# Appendix: Activation budget of a refresh window

The budget of a DRAM bank is the largest number of row activations that it can receive between two refreshes of a victim row. The problems below derive it from the command timing and compare it with a disturbance threshold.

**Premises and symbols**

- Two activations in the same bank start at least one row cycle $t_{RC}$ apart. A refresh command starts no earlier than $t_{RC}$ after the start of the last activation.
- A refresh command blocks the bank for a time $t_{RFC}$. An activation may start as soon as this time has passed.
- The rows are refreshed in a fixed cyclic order by $M$ commands, so command 0 and command $M$ refresh the same victim. The refresh window is $t_{REFW}=M\,t_{REFI}$, where $t_{REFI}>t_{RFC}$ is the nominal refresh interval.
- Command $j$ is due at time $j\,t_{REFI}$. It starts at a time $S_j$ with $j\,t_{REFI}\le S_j\le (j+p)\,t_{REFI}$, where the integer $p\ge 0$ is the permitted postponement. Commands are not issued early.
- No other timing rule limits the activations, and activations in other banks do not disturb the victim.

The symbol $\lfloor y\rfloor$ denotes the largest integer not above $y$, and $\lceil y\rceil$ the smallest integer not below $y$.

## Problem 1. One gap between refresh commands

A bank is free for a time $g$ between the end of one refresh command and the start of the next. How many activations fit into this gap?

**Solution.** Let the first activation start at the beginning of the gap and let the others follow at the smallest spacing. Activation number $k$ then starts at $(k-1)t_{RC}$ after the beginning of the gap. The next refresh command needs a further $t_{RC}$, so activation $k$ fits if $k\,t_{RC}\le g$. A later start of any activation cannot help the ones behind it. The largest number is therefore

$$n(g)=\left\lfloor \frac{g}{t_{RC}}\right\rfloor .\tag{1}$$

## Problem 2. Strictly periodic refresh

Let $p=0$. Find the budget $N_0$ and compare it with the estimate obtained by dividing the total free time by $t_{RC}$.

**Solution.** With $p=0$ every command starts when it is due, $S_j=j\,t_{REFI}$. Between command 0 and command $M$ there are $M$ gaps, each of length $t_{REFI}-t_{RFC}$. Equation (1) applies to each gap separately:

$$N_0=M\left\lfloor \frac{t_{REFI}-t_{RFC}}{t_{RC}}\right\rfloor .\tag{2}$$

The total free time is $M(t_{REFI}-t_{RFC})$. Division by $t_{RC}$ and the relation $M=t_{REFW}/t_{REFI}$ give

$$B_0=\frac{M(t_{REFI}-t_{RFC})}{t_{RC}}=\frac{t_{REFW}}{t_{RC}}\left(1-\frac{t_{RFC}}{t_{REFI}}\right).\tag{3}$$

Rounding down removes less than one activation per gap, so

$$0\le B_0-N_0<M .$$

For strictly periodic refresh, $B_0$ is thus an upper bound on the budget. It equals the budget when the free time of a gap is a whole number of row cycles.

## Problem 3. An upper bound with postponed refresh

Let $p\ge 1$. Find an upper bound on the number of activations between the two refreshes of the victim.

**Solution.** Gap $j$, with $j=0,\dots,M-1$, has the length $g_j=S_{j+1}-S_j-t_{RFC}$. In the sum over all gaps the intermediate starting times cancel:

$$\sum_{j=0}^{M-1} g_j=S_M-S_0-M\,t_{RFC}.$$

The victim's first refresh starts at $S_0\ge 0$, and its second at $S_M\le (M+p)\,t_{REFI}$. The total free time is therefore at most $(M+p)\,t_{REFI}-M\,t_{RFC}$. A sum of rounded-down numbers is an integer that does not exceed the sum of the numbers themselves. With equation (1) this gives

$$\sum_{j=0}^{M-1}n(g_j)\le\left\lfloor B_p\right\rfloor,\qquad B_p=\frac{(M+p)\,t_{REFI}-M\,t_{RFC}}{t_{RC}} .\tag{4}$$

Subtraction of equation (3) shows what the postponement adds:

$$B_p-B_0=\frac{p\,t_{REFI}}{t_{RC}} .\tag{5}$$

The added time contains no added refresh command, because the victim is still refreshed by command $M$. For this reason the term in equation (5) carries no factor $1-t_{RFC}/t_{REFI}$.

## Problem 4. A schedule that reaches the bound

Let $p\ge 1$ and $t_{RC}\le p\,t_{REFI}$. Show that a permitted schedule reaches the bound in equation (4).

**Solution.** Delay each command until a whole number of row cycles has been completed. For $j=0,\dots,M-1$ choose

$$K_j=\left\lceil \frac{j\,(t_{REFI}-t_{RFC})}{t_{RC}}\right\rceil,\qquad S_j=j\,t_{RFC}+K_j\,t_{RC},$$

and let the last command start at $S_M=(M+p)\,t_{REFI}$.

*The schedule is permitted.* By the definition of $K_j$,

$$j\,t_{REFI}\le S_j<j\,t_{REFI}+t_{RC}\le (j+p)\,t_{REFI}.$$

The numbers $K_j$ do not decrease with $j$, so none of the first $M-1$ gaps has a negative length. The last gap is longer than $(p+1)\,t_{REFI}-t_{RC}-t_{RFC}$, which is positive under the stated conditions.

*The schedule reaches the bound.* Gap $j$ with $j\le M-2$ has the length $(K_{j+1}-K_j)\,t_{RC}$ and holds $K_{j+1}-K_j$ activations. Since $K_0=0$, these gaps together hold $K_{M-1}$ activations. The last gap has the length

$$(M+p)\,t_{REFI}-M\,t_{RFC}-K_{M-1}\,t_{RC}=(B_p-K_{M-1})\,t_{RC}$$

and holds $\lfloor B_p-K_{M-1}\rfloor=\lfloor B_p\rfloor-K_{M-1}$ activations. The total is $\lfloor B_p\rfloor$. The budget for $p\ge 1$ is therefore

$$N_p=\left\lfloor \frac{t_{REFW}+p\,t_{REFI}-M\,t_{RFC}}{t_{RC}}\right\rfloor .\tag{6}$$

Rounding down removes less than one activation, so equation (5) gives $N_p>B_0+p\,t_{REFI}/t_{RC}-1\ge B_0$. The periodic estimate $B_0$ is hence too small to serve as a bound when refresh commands may be postponed.

## Problem 5. From the budget to a criterion

Which threshold must be compared with the budget so that the comparison excludes disturbance flips?

**Solution.** Let $H_{\min}$ be the smallest total number of activations of other rows in the bank, counted from one restoration of a victim to the next, that can flip a bit of that victim. The minimum is taken over all victims, choices and orders of activated rows, stored data, row-open times and operating conditions that are permitted.

Every refresh restores the victim. An activation of the victim restores it too, and this divides the time between refreshes into shorter exposures. The count in any exposure is therefore at most the budget $N_p$, with $N_0$ from equation (2) for $p=0$ and $N_p$ from equation (6) for $p\ge 1$. It follows that

$$H_{\min}>N_p\quad\Longrightarrow\quad\text{no disturbance flip.}\tag{7}$$

The count in this criterion is a total over all activated rows. If a threshold is stated as $h$ activations of each of two neighbours, the corresponding total is $2h$.

## Problem 6. Two neighbours acting together

In a model bank the neighbours of a victim receive $n_1$ and $n_2$ activations. A bit flips when the disturbance

$$D=\frac{n_1+n_2}{H_1}+\kappa\,\frac{n_1n_2}{H_1^2}$$

reaches 1, with $\kappa>0$. Here $H_1$ is the threshold for one activated neighbour. Find a total count below which no split between the neighbours flips the bit.

**Solution.** At a fixed total $N=n_1+n_2$ the first term is constant. The product obeys $n_1n_2=N^2/4-(n_1-n_2)^2/4\le N^2/4$, with equality for $n_1=n_2$. Hence

$$D\le \frac{N}{H_1}+\frac{\kappa}{4}\left(\frac{N}{H_1}\right)^2 .$$

The right-hand side increases with $N$. It equals 1 at the positive root of $\kappa x^2/4+x-1=0$, where $x=N/H_1$. This root gives the total

$$H_2=\frac{2H_1}{1+\sqrt{1+\kappa}} .\tag{8}$$

No flip occurs for $N<H_2$. Since $\kappa>0$, $H_2$ is smaller than $H_1$. A threshold determined with one activated neighbour therefore cannot replace $H_{\min}$ in criterion (7).

## Problem 7. The refresh interval that a threshold demands

Let $H_{\min}=H$ be an integer and keep $M$, $p\ge1$, $t_{RC}$ and $t_{RFC}$ fixed. For which refresh intervals does criterion (7) hold, and what share of the time do the refresh commands then take?

**Solution.** For an integer $H$, the condition $\lfloor B_p\rfloor<H$ is equivalent to $B_p<H$. Inserting $B_p$ from equation (4) and solving for the interval gives

$$t_{REFI}<T^*=\frac{H\,t_{RC}+M\,t_{RFC}}{M+p} .\tag{9}$$

The interval must also exceed $t_{RFC}$. Both conditions can be met if $T^*>t_{RFC}$, which is equivalent to $H\,t_{RC}>p\,t_{RFC}$. The equivalence with the budget also uses $t_{RC}\le p\,t_{REFI}$ from Problem 4.

On average one refresh command falls into each interval, so refresh takes the share $t_{RFC}/t_{REFI}$ of the time. Under condition (9) this share is larger than $t_{RFC}/T^*$.

## Problem 8. A DDR3 bank

A DDR3 bank has a refresh window of 64 ms and a row cycle of 50 ns. The model assumes $M$ = 8192 refresh commands per window, a blocking time $t_{RFC}$ of 260 ns and a permitted postponement of $p$ = 8 intervals.

(a) Find the budget for strictly periodic and for postponed refresh.

(b) Assume that a bit flips when the total count reaches 1.238 × 10⁶. Is the bank safe?

(c) Assume instead the model of Problem 6 with $H_1$ = 1.5 × 10⁶ and $\kappa$ = 2. Is the bank safe under strictly periodic refresh?

(d) Which refresh interval would an assumed threshold $H_{\min}$ = 10⁵ demand?

**Solution.**

**(a)** The refresh interval is $t_{REFI}=t_{REFW}/M$ = 7812.5 ns. After subtraction of $t_{RFC}$, each periodic gap holds 151 activations. Equations (2), (3) and (6) give:

- budget for periodic refresh: $N_0$ = 1236992;
- periodic estimate without rounding: $B_0$ = 1237401.6;
- budget for postponed refresh: $N_p$ = 1238651.

The conditions of Problem 4 are met, so a permitted schedule delivers all $N_p$ activations.

**(b)** The assumed threshold lies above $B_0$ and below $N_p$. With strictly periodic refresh, criterion (7) excludes a flip. With the permitted postponement, the schedule of Problem 4 reaches the threshold before the victim is refreshed, and the bit flips. The bank is safe in the first case and unsafe in the second.

**(c)** If all activations go to one neighbour, even the postponed schedule gives $D=N_p/H_1$ = 0.826, which is below 1. Equation (8), however, gives a two-neighbour threshold of $H_2$ = 1.098 × 10⁶, which is below $N_0$. An equal split of the periodic budget yields

$$D=\frac{N_0}{H_1}+\frac{\kappa}{4}\left(\frac{N_0}{H_1}\right)^2,$$

which is 1.16 and exceeds 1. The model bank is unsafe even with strictly periodic refresh.

The comparison of the two thresholds with the periodic budget in part (c) is shown by plotting the disturbance $D$ against the total count $N$, with $H_1$ = 1.5 × 10⁶ and $\kappa$ = 2 held fixed. The curve for an equal split reaches $D=1$ at $H_2$, before the budget $N_0$ is spent, whereas the line for a single activated neighbour reaches it only at $H_1$, beyond $N_0$.

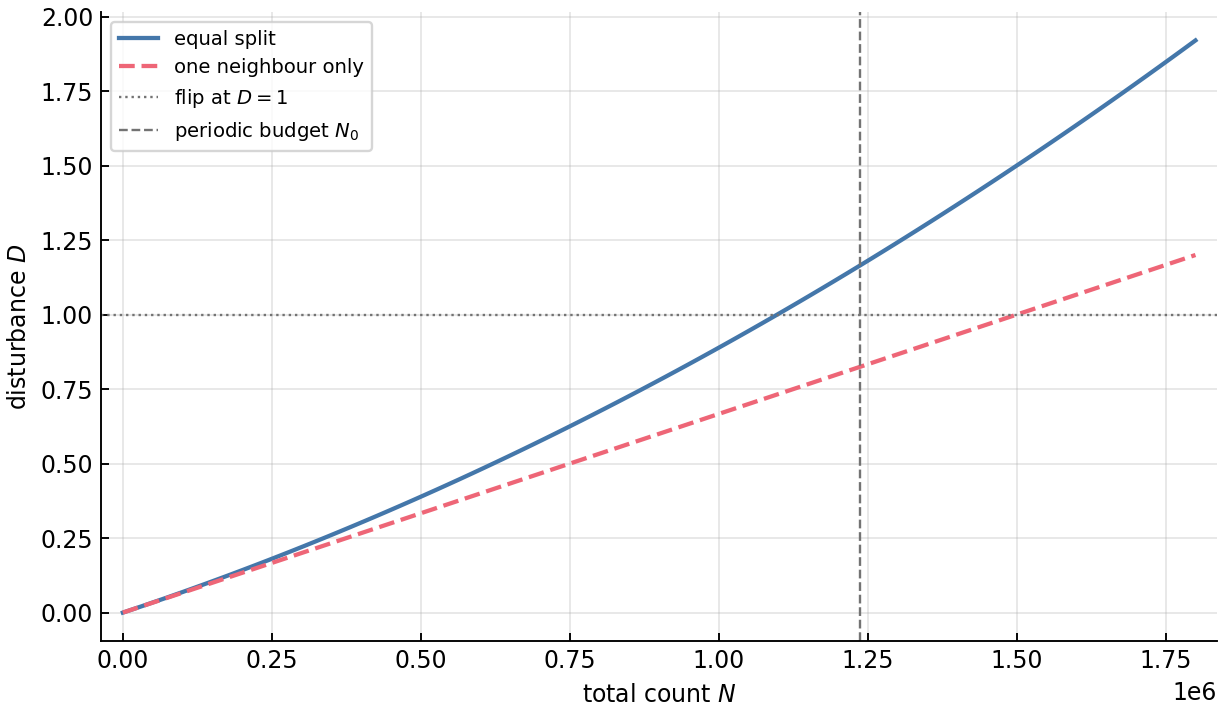

**(d)** Equation (9) demands an interval below $T^*$ = 869.5 ns. At fixed $M$, this corresponds to a refresh window below 7.12 ms. The refresh commands then take more than 29.9 % of the time, compared with 3.33 % at the original interval.

For this model bank, the activation budget of the 64 ms window is thus 1236992 under strictly periodic refresh and 1238651 with the assumed postponement. Disturbance flips are excluded when the smallest total threshold exceeds the budget of the schedule in use.